\section*{Dressed-basis master equation and photodetection: an ultrastrongly coupled emitter characterised by its photon yield}

\subsection*{Model and premises}

A cavity mode with annihilation operator $a$ couples to the upper two levels $|\downarrow\rangle$ and $|\uparrow\rangle$ of an emitter whose lowest level $|s\rangle$ is uncoupled:
\begin{equation}
\frac{H}{\hbar}=\omega_c a^\dagger a+\omega_0|\uparrow\rangle\langle\uparrow|-\omega_s|s\rangle\langle s|+gX\sigma_x ,
\label{eq:H}
\end{equation}
with $X=a+a^\dagger$ and $\sigma_x=|\uparrow\rangle\langle\downarrow|+|\downarrow\rangle\langle\uparrow|$. The four frequencies are positive, and $\Omega=\omega_c+\omega_0$. The states $|s,n\rangle$ with $n$ photons are eigenstates of energy $\hbar(n\omega_c-\omega_s)$. The other states form two chains that $H$ does not connect: the even chain $|\downarrow,0\rangle,|\uparrow,1\rangle,|\downarrow,2\rangle,\dots$ and the odd chain $|\uparrow,0\rangle,|\downarrow,1\rangle,|\uparrow,2\rangle,\dots$ The lowest eigenstate of the even chain,
\begin{equation}
|G\rangle=c_0|\downarrow,0\rangle+c_1|\uparrow,1\rangle+c_2|\downarrow,2\rangle+\cdots ,
\end{equation}
is normalised, has real coefficients and has the energy $-\hbar\epsilon$. Its photons, of mean number $n_G=\langle G|a^\dagger a|G\rangle$, are called virtual. The two lowest eigenstates $|-\rangle$ and $|+\rangle$ of the odd chain lie $\hbar\omega_-$ and $\hbar\omega_+$ above $|G\rangle$. We take $\omega_->0$, so that $|G\rangle$ is the ground state of the two chains together.

Two independent bosonic baths start in their vacuum states. The output line, with modes $b_q$ of frequency $\omega_q$, couples through $\hbar X\sum_q\lambda_q(b_q+b_q^\dagger)$ with real $\lambda_q$. Its spectral density $\kappa(\omega)=2\pi\sum_q\lambda_q^2\,\delta(\omega-\omega_q)$ vanishes for $\omega\le0$, and a detector counts every photon in it. The second bath couples in the same way through $S=|s\rangle\langle\downarrow|+|\downarrow\rangle\langle s|$, has the spectral density $\gamma(\omega)$ and receives the emitter's fluorescence.

The bath couplings are kept to second order (Born), the bath correlation times are short compared with the decay times (Markov), and the decay rates are small compared with the differences between distinct transition frequencies (secular). The eigenvalues $E_k$ of $H$ are nondegenerate, and bath-induced level shifts are omitted. No expansion in $g$ is made unless it is indicated.

\subsection*{Statements}

\textbf{1. Master equation.} Let $\omega_{kj}=(E_k-E_j)/\hbar$ and $X_{jk}=\langle j|X|k\rangle$ in the eigenbasis of $H$. Define $A_X(\omega)=\sum_{\omega_{kj}=\omega}X_{jk}|j\rangle\langle k|$, and $A_S(\omega)$ likewise. Then
\begin{equation}
\dot\rho=-\frac{i}{\hbar}[H,\rho]+\sum_{\omega>0}\Big(\kappa(\omega)\,\mathcal D[A_X(\omega)]+\gamma(\omega)\,\mathcal D[A_S(\omega)]\Big)\rho ,
\label{eq:me}
\end{equation}
where $\mathcal D[A]\rho=A\rho A^\dagger-\tfrac12\{A^\dagger A,\rho\}$. Population passes from $|k\rangle$ to a lower state $|j\rangle$ at the rate $\kappa(\omega_{kj})|X_{jk}|^2+\gamma(\omega_{kj})|S_{jk}|^2$.

\textbf{2. Photodetection.} With $p_k=\langle k|\rho|k\rangle$, the photon flux in the output line, averaged over the beats between distinct transition frequencies, is
\begin{equation}
\Phi=\sum_{E_j<E_k}\kappa(\omega_{kj})\,|X_{jk}|^2\,p_k .
\label{eq:flux}
\end{equation}
For a constant $\kappa(\omega)=\kappa$ and a state diagonal in the eigenbasis this equals
\begin{equation}
\Phi=\kappa\langle X^-X^+\rangle,\qquad X^+=\sum_{E_j<E_k}X_{jk}|j\rangle\langle k|,\qquad X^-=(X^+)^\dagger .
\label{eq:XX}
\end{equation}

\textbf{3. Dark ground state.} The state $|G\rangle$ sends no flux into the output line. The bare dissipator $\kappa\mathcal D[a]$, with the flux $\kappa\langle a^\dagger a\rangle$, instead depletes $|G\rangle$ and assigns to it the spurious flux
\begin{equation}
\Phi_{\rm bare}=\kappa n_G=\kappa\,\frac{g^2}{\Omega^2}+O(g^4).
\label{eq:bare}
\end{equation}

\textbf{4. Release of virtual photons.} Assume that $\kappa$ and $\gamma$ are constant over the transition frequencies and that $\omega_A=\omega_s-\epsilon$ lies between $2\omega_c$ and $4\omega_c$. After preparation in $|G\rangle$ at $t=0$, the emitter fluoresces at $\omega_A$ and $\omega_A-2\omega_c$ with an intensity proportional to $e^{-\Gamma t}$, where
\begin{equation}
\Gamma=\frac1\tau=\gamma W,\qquad W=c_0^2+c_2^2 .
\label{eq:Gamma}
\end{equation}
The cavity emits at $\omega_c$. For $\kappa\ne\Gamma$ its flux, and the time at which the flux peaks, are
\begin{equation}
\Phi(t)=Y\,\frac{\kappa\Gamma}{\kappa-\Gamma}\left(e^{-\Gamma t}-e^{-\kappa t}\right),\qquad t_m=\frac{\ln(\kappa/\Gamma)}{\kappa-\Gamma}.
\label{eq:pulse}
\end{equation}
The yield $Y=\int_0^\infty\Phi\,dt$, the mean number of photons counted per preparation, is
\begin{equation}
Y=\frac{2u^2}{2+u^2},\qquad u=\frac{\sqrt2\,c_2}{c_0}=\frac{\epsilon(\Omega+\epsilon)}{g^2}-1 .
\label{eq:Y}
\end{equation}

\subsection*{Data and inferred parameters}

The following data are made for the exercise. Their standard errors are independent, and $\omega_c$ is a reference frequency to which no error is assigned.

\begin{center}
\begin{tabular}{lll}
\hline
Observation & Symbol & Value \\
\hline
Cavity line of the released photons & $\omega_c/2\pi$ & 5.000 GHz \\
Main fluorescence line & $\omega_A/2\pi$ & $13.200\pm0.005$ GHz \\
Cavity line $|+\rangle\to|G\rangle$ & $\omega_+/2\pi$ & $7.352\pm0.005$ GHz \\
Cavity line $|-\rangle\to|G\rangle$ & $\omega_-/2\pi$ & $3.413\pm0.005$ GHz \\
Photon yield & $Y$ & $0.0050\pm0.0001$ \\
Fluorescence decay time & $\tau$ & $1050\pm10$ ns \\
Time of the flux maximum & $t_m$ & $260\pm5$ ns \\
\hline
\end{tabular}
\end{center}

They satisfy $2\omega_c<\omega_A<4\omega_c$. The line $\omega_-$ is kept out of the inversion and serves to test the assumption of a constant $\gamma$. The other data give these values for the model, with errors propagated to first order.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Inferred value \\
\hline
Coupling & $g/2\pi$ & $1.902\pm0.008$ GHz \\
Bare transition frequency & $\omega_0/2\pi$ & $5.798\pm0.012$ GHz \\
Ground-state shift & $\epsilon/2\pi$ & $0.347\pm0.003$ GHz \\
Depth of the uncoupled level & $\omega_s/2\pi$ & $13.547\pm0.006$ GHz \\
Virtual photon number & $n_G$ & $0.0373\pm0.0004$ \\
Inverse emitter rate & $1/\gamma$ & $1016\pm10$ ns \\
Inverse cavity rate & $1/\kappa$ & $100.1\pm2.9$ ns \\
\hline
\end{tabular}
\end{center}

\subsection*{Proofs of the statements}

\textbf{Master equation.} In the interaction picture $X(t)=\sum_\omega A_X(\omega)e^{-i\omega t}$, where the sum covers both signs of $\omega$ and $A_X(-\omega)=A_X^\dagger(\omega)$. The vacuum correlation function of the line is $C(t')=\sum_q\lambda_q^2e^{-i\omega_qt'}$. Tracing out the line under the Born and Markov premises gives
\begin{equation}
\dot\rho=\int_0^\infty dt'\,C(t')\big[X(t-t')\rho X(t)-X(t)X(t-t')\rho\big]+\text{h.c.}
\end{equation}
Each component of $X(t-t')$ brings the integral
\begin{equation}
\int_0^\infty C(t')\,e^{i\omega t'}dt'=\tfrac12\kappa(\omega)+i\Lambda(\omega),
\label{eq:half}
\end{equation}
with real $\Lambda$. On writing $X(t)=\sum_{\omega'}A_X^\dagger(\omega')e^{i\omega't}$, the terms oscillate as $e^{i(\omega'-\omega)t}$, and the secular premise retains those with $\omega'=\omega$. Each of these contributes $\kappa(\omega)\mathcal D[A_X]\rho-i\Lambda(\omega)[A_X^\dagger A_X,\rho]$. The commutator is the omitted level shift, and the dissipator vanishes for $\omega\le0$. The second bath is independent and has zero mean field, so it adds a term of the same form. This proves Eq.~\eqref{eq:me}.

For nondegenerate levels a given $\omega$ pairs each state with at most one lower and one higher state. Hence $A_X^\dagger A_X$ is diagonal and $\langle j|A_X\rho A_X^\dagger|j\rangle=|X_{jk}|^2p_k$, which gives the stated rates.

\textbf{Photodetection.} The Heisenberg equation $\dot b_q=-i\omega_qb_q-i\lambda_qX$ has the solution
\begin{equation}
b_q(t)=b_q(0)e^{-i\omega_qt}-i\lambda_q\int_0^tdt'\,e^{-i\omega_qt'}X(t-t').
\end{equation}
The instantaneous flux $\Phi_{\rm inst}$ is the growth rate of $\sum_q\langle b_q^\dagger b_q\rangle$, namely $2\,\mathrm{Re}\sum_qi\lambda_q\langle Xb_q\rangle$. Since $b_q(0)$ annihilates the vacuum,
\begin{equation}
\Phi_{\rm inst}=2\,\mathrm{Re}\int_0^tdt'\,C(t')\,\langle X(t)X(t-t')\rangle .
\end{equation}
Under the Born and Markov premises, Eq.~\eqref{eq:half} turns this into a sum of terms proportional to $\langle A_X^\dagger(\omega')A_X(\omega)\rangle e^{i(\omega'-\omega)t}$, with the expectation values taken in the interaction picture. The secular premise allows an average over a time long compared with the beat periods and short compared with the decay times. This average retains the terms with $\omega'=\omega$ and gives $\Phi=\sum_{\omega>0}\kappa(\omega)\langle A_X^\dagger A_X\rangle$, which is Eq.~\eqref{eq:flux}. The diagonal element $\langle k|X^-X^+|k\rangle$ is the sum of $|X_{jk}|^2$ over the states $j$ below $k$, and Eq.~\eqref{eq:XX} follows.

\textbf{Dark ground state.} The operator $X$ does not connect the chains to the states $|s,n\rangle$, and no state of the chains lies below $|G\rangle$. Therefore $X^+|G\rangle=0$, and for $\gamma=0$ the state is stationary under Eq.~\eqref{eq:me}. The operator $a$ exchanges the two chains, so $\langle G|a|G\rangle=0$. Starting from $|G\rangle$, the bare dissipator thus gives $\dot p_G=\kappa(|\langle a\rangle|^2-n_G)=-\kappa n_G$: it moves population to higher states although the bath is empty.

The first three rows of the eigenvalue equation of $|G\rangle$ are
\begin{equation}
\begin{aligned}
g\,c_1&=-\epsilon c_0,\\
g\,c_0+\Omega c_1+\sqrt2\,g\,c_2&=-\epsilon c_1,\\
\sqrt2\,g\,c_1+2\omega_cc_2+\sqrt3\,g\,c_3&=-\epsilon c_2 .
\end{aligned}
\label{eq:rows}
\end{equation}
To leading order in $g$ they give $c_1=-g/\Omega$, $\epsilon=g^2/\Omega$ and $c_2=g^2/(\sqrt2\,\omega_c\Omega)$ with $c_0=1$. Then $n_G=c_1^2+O(g^4)$, which proves Eq.~\eqref{eq:bare}.

\textbf{Release of virtual photons.} The element $\langle s,n|S|G\rangle$ equals $c_n$ for even $n$ and vanishes for odd $n$. Among even $n$, the transition frequency $\omega_A-n\omega_c$ is positive for $n=0$ and $n=2$ and negative from $n=4$ on. The two open channels have the rates $\gamma c_0^2$ and $\gamma c_2^2$, whose sum is Eq.~\eqref{eq:Gamma}. The states $|s,0\rangle$, $|s,1\rangle$ and $|s,2\rangle$ lie below both chains, so no jump leads back. All steps of their ladder have the frequency $\omega_c$ and share one jump operator, which acts on them as $a$. With $p_G=e^{-\Gamma t}$, the populations $p_n$ of $|s,n\rangle$ obey
\begin{equation}
\dot p_2=\gamma c_2^2\,p_G-2\kappa p_2,\qquad \dot p_1=2\kappa p_2-\kappa p_1 .
\end{equation}
By Eq.~\eqref{eq:flux}, $\Phi=\kappa(p_1+2p_2)$, so that
\begin{equation}
\dot\Phi=2\kappa\gamma c_2^2\,e^{-\Gamma t}-\kappa\Phi,\qquad\Phi(0)=0 .
\end{equation}
The solution is Eq.~\eqref{eq:pulse} with $Y=2c_2^2/W$. It peaks where $\Gamma e^{-\Gamma t}=\kappa e^{-\kappa t}$, which gives $t_m$ and the height $\Phi(t_m)=Y\Gamma e^{-\Gamma t_m}$. Eliminating $c_1$ from the first two rows of Eq.~\eqref{eq:rows} gives the last form of $u$ in Eq.~\eqref{eq:Y}.

\subsection*{Inversion}

Reversing the sign of every second basis state makes all off-diagonal elements of the even chain negative or zero. By the Perron--Frobenius theorem the $c_n$ therefore alternate in sign, and $u$ is positive. The yield gives
\begin{equation}
u=\sqrt{\frac{2Y}{2-Y}}=0.0708.
\label{eq:u}
\end{equation}
To leading order $u=g^2/(\omega_c\Omega)$, a single combination of $g$ and $\omega_0$. The line $\omega_+$ supplies the second equation. For a starting point, keep the first two states of the odd chain and drop $\epsilon$, so that $(\omega_+-\omega_c)(\omega_+-\omega_0)=g^2$. Together with the leading form of $u$ this gives
\begin{equation}
\omega_0^{(0)}=\frac{\omega_+(\omega_+-\omega_c)-u\omega_c^2}{\omega_+-\omega_c+u\omega_c},\qquad g^{(0)}=\sqrt{u\,\omega_c\big(\omega_c+\omega_0^{(0)}\big)},
\end{equation}
that is, $\omega_0^{(0)}/2\pi=5.736$ GHz and $g^{(0)}/2\pi=1.949$ GHz.

Newton's method on the full chains needs the Jacobian $J$ of $(u,\omega_+)$ with respect to $(g,\omega_0)$. Write $\partial_0=\partial/\partial\omega_0$, let $V_k=\langle k|X\sigma_x|k\rangle$, and let $P_k$ be the probability of $|\uparrow\rangle$ in $|k\rangle$. The Hellmann--Feynman theorem gives $\partial_gE_k=\hbar V_k$ and $\partial_0E_k=\hbar P_k$, hence $\partial_g\epsilon=-V_G$ and $\partial_0\epsilon=-P_G$. Differentiating $u$ in Eq.~\eqref{eq:Y} and $\omega_+=(E_+-E_G)/\hbar$ gives
\begin{equation}
\begin{aligned}
J_{11}&=-\frac{(\Omega+2\epsilon)V_G}{g^2}-\frac{2\epsilon(\Omega+\epsilon)}{g^3}, &
J_{12}&=\frac{\epsilon-(\Omega+2\epsilon)P_G}{g^2},\\
J_{21}&=V_+-V_G, & J_{22}&=P_+-P_G .
\end{aligned}
\end{equation}
Three Newton steps, with each chain cut off at 12 states, give the tabulated $g$ and $\omega_0$, so that $g/\omega_c=0.380$. With 20 states these values reproduce $u$ and $\omega_+$ to better than one part in $10^7$. At the solution
\begin{equation}
\omega_cJ_{11}=0.393,\quad \omega_cJ_{12}=-0.0326,\quad J_{21}=0.890,\quad J_{22}=0.686.
\end{equation}
The determinant $D=J_{11}J_{22}-J_{12}J_{21}=0.299/\omega_c$ is nonzero, so the solution is locally unique by the inverse function theorem. The lowest eigenvalue and eigenvector of the even chain give $\epsilon$, $n_G$ and $W=0.9677$. Then $\omega_s=\omega_A+\epsilon$ and $1/\gamma=W\tau$.

The pulse in Eq.~\eqref{eq:pulse} is symmetric in $\kappa$ and $\Gamma$, so its shape does not tell which rate is which. The fluorescence decay time fixes $\Gamma$, and $z=\kappa\tau$ then follows from
\begin{equation}
\frac{t_m}{\tau}=\frac{\ln z}{z-1}=\int_0^1\frac{dy}{1+(z-1)y}.
\label{eq:z}
\end{equation}
The integral falls monotonically from infinity to zero as $z$ runs over the positive numbers, so there is one root, $z=10.49$. The ratio of $\kappa$ to the smallest transition frequency of the cascade, $\omega_A-2\omega_c$, is 0.0005.

\subsection*{Propagation of errors}

Let $\delta$ denote a small change and $\Delta$ a standard error. Equation~\eqref{eq:u} gives
\begin{equation}
\frac{\delta u}{u}=\frac{\delta Y}{Y(2-Y)},
\end{equation}
so the error of 2.0\% in the yield becomes 1.0\% in $u$. Inverting $J$, any quantity $Q(g,\omega_0)$ changes by $\delta Q=Q_u\,\delta u+Q_+\,\delta\omega_+$, with
\begin{equation}
Q_u=\frac{J_{22}\,\partial_gQ-J_{21}\,\partial_0Q}{D},\qquad
Q_+=\frac{J_{11}\,\partial_0Q-J_{12}\,\partial_gQ}{D}.
\label{eq:prop}
\end{equation}
For independent data $(\Delta Q)^2=(Q_u\Delta u)^2+(Q_+\Delta\omega_+)^2$.

Raising $Y$ by one standard error moves $g/2\pi$ by $8.2$ MHz and $\omega_0/2\pi$ by $-10.6$ MHz. Raising $\omega_+$ by one standard error moves them by $0.5$ MHz and $6.6$ MHz. The yield thus dominates the error of $g$. The covariance of $g$ and $\omega_0$ is the sum of the products of these paired shifts, and their correlation coefficient is $-0.81$.

Equation~\eqref{eq:prop} also gives the errors of $\epsilon$, $n_G$ and $W$, with central differences for the derivatives of the last two. The error of $\omega_s$ is the quadrature sum of $\Delta\omega_A$ and $\Delta\epsilon$, and the relative error of $1/\gamma$ is that of $\Delta\tau/\tau$ and $\Delta W/W$. For $\kappa$, logarithmic differentiation of Eq.~\eqref{eq:z} gives
\begin{equation}
\frac{\delta\kappa}{\kappa}=\frac1\eta\,\frac{\delta t_m}{t_m}-\Big(1+\frac1\eta\Big)\frac{\delta\tau}{\tau},\qquad
\eta=\frac1{\ln z}-\frac{z}{z-1}=-0.680,
\end{equation}
and the two terms add in quadrature to 2.9\%.

\subsection*{Test of the model and consequences}

The inferred parameters predict $\omega_-/2\pi=3.411\pm0.011$ GHz, where the error follows from Eq.~\eqref{eq:prop} with $\partial_g\omega_-=V_--V_G$ and $\partial_0\omega_-=P_--P_G$. The datum exceeds the prediction by $d$, with $d/2\pi=2.4\pm12.5$ MHz, which is zero within its error.

This residual bounds the frequency dependence of $\gamma$. For a ratio $r=\gamma(\omega_A-2\omega_c)/\gamma(\omega_A)$ of the spectral densities in the two channels, the yield becomes $Y=2ru^2/(2+ru^2)$. It fixes $ru^2$, so to first order $\delta u/u=-\tfrac12\ln r$. Setting $d=K\,\delta u$, where $K$ is the coefficient $Q_u$ for $Q=\omega_-$, gives
\begin{equation}
\ln r=-\frac{2d}{Ku}=0.004\pm0.022.
\end{equation}
A constant $\gamma$ lies within this interval. A spectral density proportional to $\omega$ would require $\ln r=-1.42$, which lies outside it.

By statement 1, the lines $\omega_-$ and $\omega_+$ are emitted at the partial rates $1.00\,\kappa$ and $0.21\,\kappa$. For the prepared state $|G\rangle$, the dressed flux starts at zero and peaks at $0.0039/\tau$. The bare dissipator would assign the flux $\kappa n_G=0.39/\tau$ at $t=0$, which is 100 times that peak. The yield amounts to the fraction $Y/n_G=0.13$ of the virtual photon number. It is of order $g^4$, whereas $n_G$ is of order $g^2$, because $S$ annihilates the component $|\uparrow,1\rangle$ that carries the leading term of $n_G$.

How does the yield compare with the virtual photon number at other couplings? The figure shows $Y$ and $n_G$ from the even chain against $g/\omega_c$ on logarithmic axes, at fixed $\omega_c/2\pi=5.000$ GHz and $\omega_0/2\pi=5.798$ GHz, together with their leading forms $g^4/(\omega_c\Omega)^2$ and $g^2/\Omega^2$. The slopes 4 and 2 at weak coupling make the fraction $Y/n_G$ grow with $g$, and at $g/\omega_c=0.380$, where $Y$ meets the observed value, both quantities already lie above their leading forms.

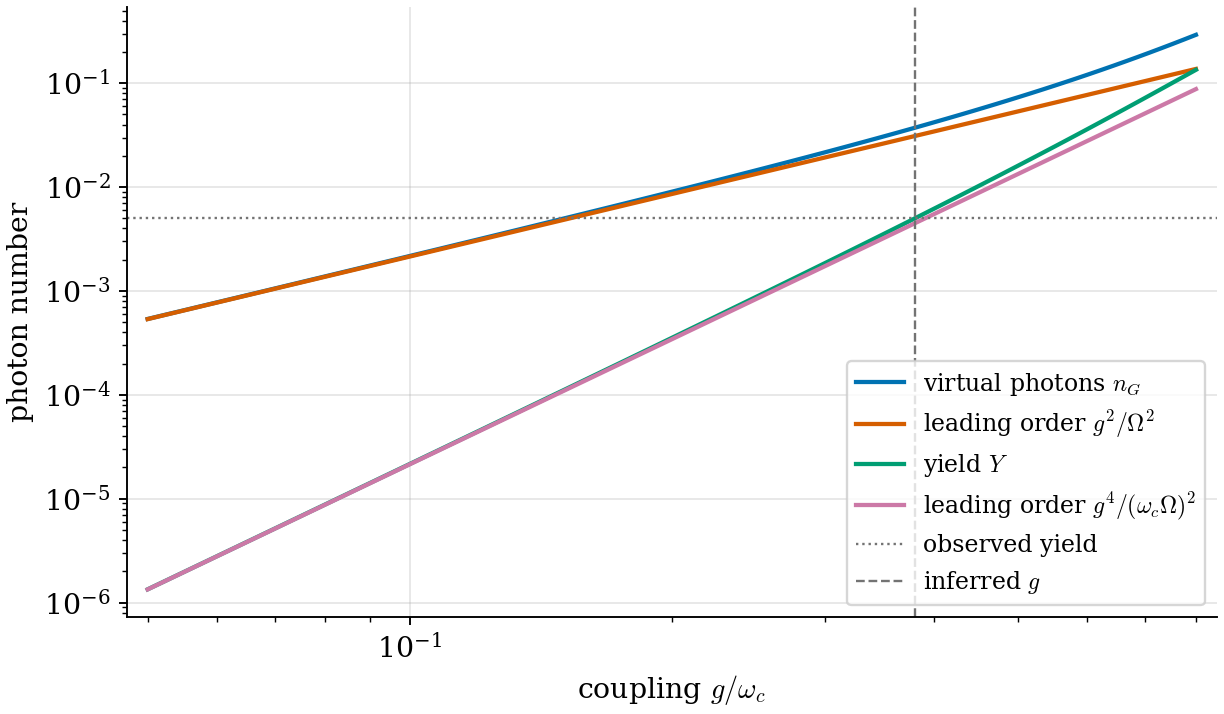

